# Solution key: Kerr constant of a model CO₂ gas against temperature

## Question (20 marks)

Each molecule of a dilute model CO₂ gas is assumed rigid, linear and centrosymmetric. The values below are made for this exercise. The Kerr constant is

$$B=\frac{n_\parallel-n_\perp}{\lambda E^2},$$

with the static field $E$ along $Z$ and the light travelling along $Y$. The wavelength is $\lambda=$ 633 nm and the number density is held at $N=$ 2.5 × 10²⁵ m⁻³. The units are $B_0=$ 10⁻¹⁸ m V⁻² and $T_0=$ 300 K.

| $T$ / K | $y=B/B_0$ |
|---|---|
| 250 | 2.42 |
| 300 | 2.02 |
| 350 | 1.76 |
| 400 | 1.54 |
| 450 | 1.38 |

Each $y$ has an independent standard error $\sigma=$ 0.01. A common calibration factor, independent of these errors, has fractional standard error $f=$ 0.01.

(a) Derive the orientational averages for field-induced second harmonic and the Kerr effect. (b) Infer the molecular parameters. (c) Propagate the errors.

## Solution

### (a) Orientational averages (9 marks)

**Conventions.** The induced dipole is $\alpha_{ij}F_j+\tfrac12\beta_{ijk}F_jF_k+\tfrac16\gamma_{ijkl}F_jF_kF_l$. Repeated indices are summed, and $z$ is the molecular axis, along the dipole $\mu$. Molecules are non-magnetic and transparent, rotate classically, and are oriented by the static field alone.

For direction cosines $R$, isotropy gives

$$\langle R_{Zi}R_{Zj}R_{Zk}R_{Zl}\rangle=\tfrac1{15}(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}),$$

$$\langle R_{Xi}R_{Xj}R_{Zk}R_{Zl}\rangle=\tfrac1{30}(4\delta_{ij}\delta_{kl}-\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}).$$

**Second harmonic.** With an optical field $F_\omega\cos\omega t$ along $Z$, the dipole amplitude at $2\omega$ is $\tfrac14F_\omega^2(\beta_{ZZZ}+\gamma_{ZZZZ}E)$. The Boltzmann weight to first order is $1+\mu E\cos\theta/kT$. The first average then gives $\tfrac14F_\omega^2E\,\Gamma$, where

$$\Gamma=\gamma_\parallel+\frac{\mu\beta_\parallel}{3kT},$$

$$\beta_\parallel=\tfrac15(\beta_{zii}+\beta_{izi}+\beta_{iiz}),\quad \gamma_\parallel=\tfrac1{15}(\gamma_{iijj}+\gamma_{ijij}+\gamma_{ijji}).$$

**Kerr effect.** The optical polarisability in the static field is

$$\pi_{ij}=\alpha_{ij}(\omega)+\beta_{ijk}E_k+\tfrac12\gamma_{ijkl}E_kE_l,$$

with the tensors $\beta(-\omega;\omega,0)$ and $\gamma(-\omega;\omega,0,0)$. Let $\Delta\alpha=\alpha_\parallel-\alpha_\perp$.

- After averaging over azimuth, the $\alpha$ part of $\pi_{ZZ}-\pi_{XX}$ is $\Delta\alpha(\omega)P_2(\cos\theta)$. The weight contains $\tfrac12E^2\cos^2\theta\,[\Delta\alpha(0)/kT+\mu^2/k^2T^2]$, and $\langle P_2\cos^2\theta\rangle=\tfrac2{15}$.
- The $\beta$ part combines with $\mu E\cos\theta/kT$ to give $\dfrac{\mu E^2}{15kT}(3\beta_{izi}-\beta_{iiz})$.
- The $\gamma$ part gives $\tfrac1{30}E^2(3\gamma_{ijij}-\gamma_{iijj})$.

Define $\beta_K=\tfrac3{10}(3\beta_{izi}-\beta_{iiz})$ and $\gamma_K=\tfrac1{10}(3\gamma_{ijij}-\gamma_{iijj})$. To order $E^2$,

$$\langle\pi_{ZZ}-\pi_{XX}\rangle=\frac{E^2}{3}\left[\gamma_K+\frac{\tfrac23\mu\beta_K+\tfrac15\Delta\alpha(0)\Delta\alpha(\omega)}{kT}+\frac{\mu^2\Delta\alpha(\omega)}{5k^2T^2}\right].$$

### (b) Inference (5 marks)

Inversion symmetry sets $\mu=0$ and $\beta_{ijk}=0$. Hence $\Gamma=\gamma_\parallel$, while the Kerr anisotropy keeps a $1/T$ term. Without local-field corrections, $n^2=1+N\pi/\varepsilon_0$. To lowest order in $N$, $n_\parallel-n_\perp=N\langle\pi_{ZZ}-\pi_{XX}\rangle/2\varepsilon_0$, so

$$B=C\left[\gamma_K+\frac{P}{5kT}\right],\quad C=\frac{N}{6\varepsilon_0\lambda},\quad P=\Delta\alpha(0)\Delta\alpha(\omega).$$

Taking $\gamma_K$ and $P$ as independent of temperature, the data follow $y=a+bx$ with $x=T_0/T$. For $n=5$ points, least squares gives

$$b=\frac{\sum(x_i-\bar x)y_i}{S},\quad a=\bar y-b\bar x,\quad S=\sum(x_i-\bar x)^2.$$

The fit gives $a=$ 0.0843 and $b=$ 1.944. Therefore:

- $\gamma_K=aB_0/C=$ 1.1 × 10⁻⁶¹ C m⁴ V⁻³
- $P=5kT_0bB_0/C=$ 5.42 × 10⁻⁸⁰ C² m⁴ V⁻²
- $g=\sqrt P=$ 2.33 × 10⁻⁴⁰ C m² V⁻¹

Since $P>0$, the two anisotropies have the same sign, and $g$ is the geometric mean of their magnitudes. Reversing both signs leaves $P$ unchanged, so the data do not fix that sign.

The residuals give $\chi^2=\sum(y_i-a-bx_i)^2/\sigma^2=$ 1.7, below the expected value $n-2=3$.

The least-squares fit $y=a+bx$ is plotted with the five data points and extended to $x=0$, together with the $1/T$ term $bx$ alone, for $N=$ 2.5 × 10²⁵ m⁻³ and $\lambda=$ 633 nm. The constant gap between the lines is the intercept $a=$ 0.0843, which carries $\gamma_K$; it is small beside the measured $y$ and is reached only by extrapolation well beyond the data.

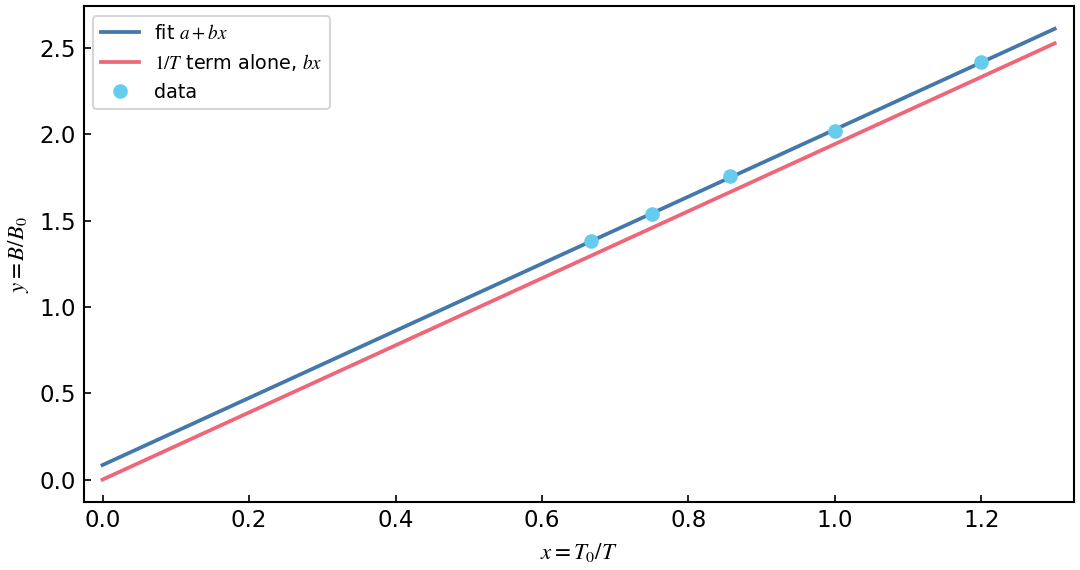

### (c) Errors (6 marks)

The slope is linear in the $y_i$, so $\sigma_b^2=\sigma^2/S$. The covariance of $\bar y$ and $b$ is proportional to $\sum(x_i-\bar x)=0$. Thus

$$\sigma_a^2=\frac{\sigma^2}{n}+\bar x^2\sigma_b^2.$$

Numerically, $\sigma_a=$ 0.022 and $\sigma_b=$ 0.024. The second term of $\sigma_a^2$, from extrapolation to $x=0$, is the larger.

A common calibration factor multiplies $a$ and $b$ alike. To first order, and with $\delta g/g=\tfrac12\delta P/P$,

$$\frac{\sigma_{\gamma_K}}{\gamma_K}=\sqrt{\frac{\sigma_a^2}{a^2}+f^2},\qquad
\frac{\sigma_g}{g}=\frac12\sqrt{\frac{\sigma_b^2}{b^2}+f^2}.$$

| Parameter | Value | Standard error |
|---|---|---|
| $\gamma_K$ / (C m⁴ V⁻³) | 1.1 × 10⁻⁶¹ | 2.9 × 10⁻⁶² |
| $g$ / (C m² V⁻¹) | 2.33 × 10⁻⁴⁰ | 1.8 × 10⁻⁴² |

The fractional errors are 26 % for $\gamma_K$ and 0.79 % for $g$: these data determine the polarisability anisotropy more closely than the hyperpolarisability.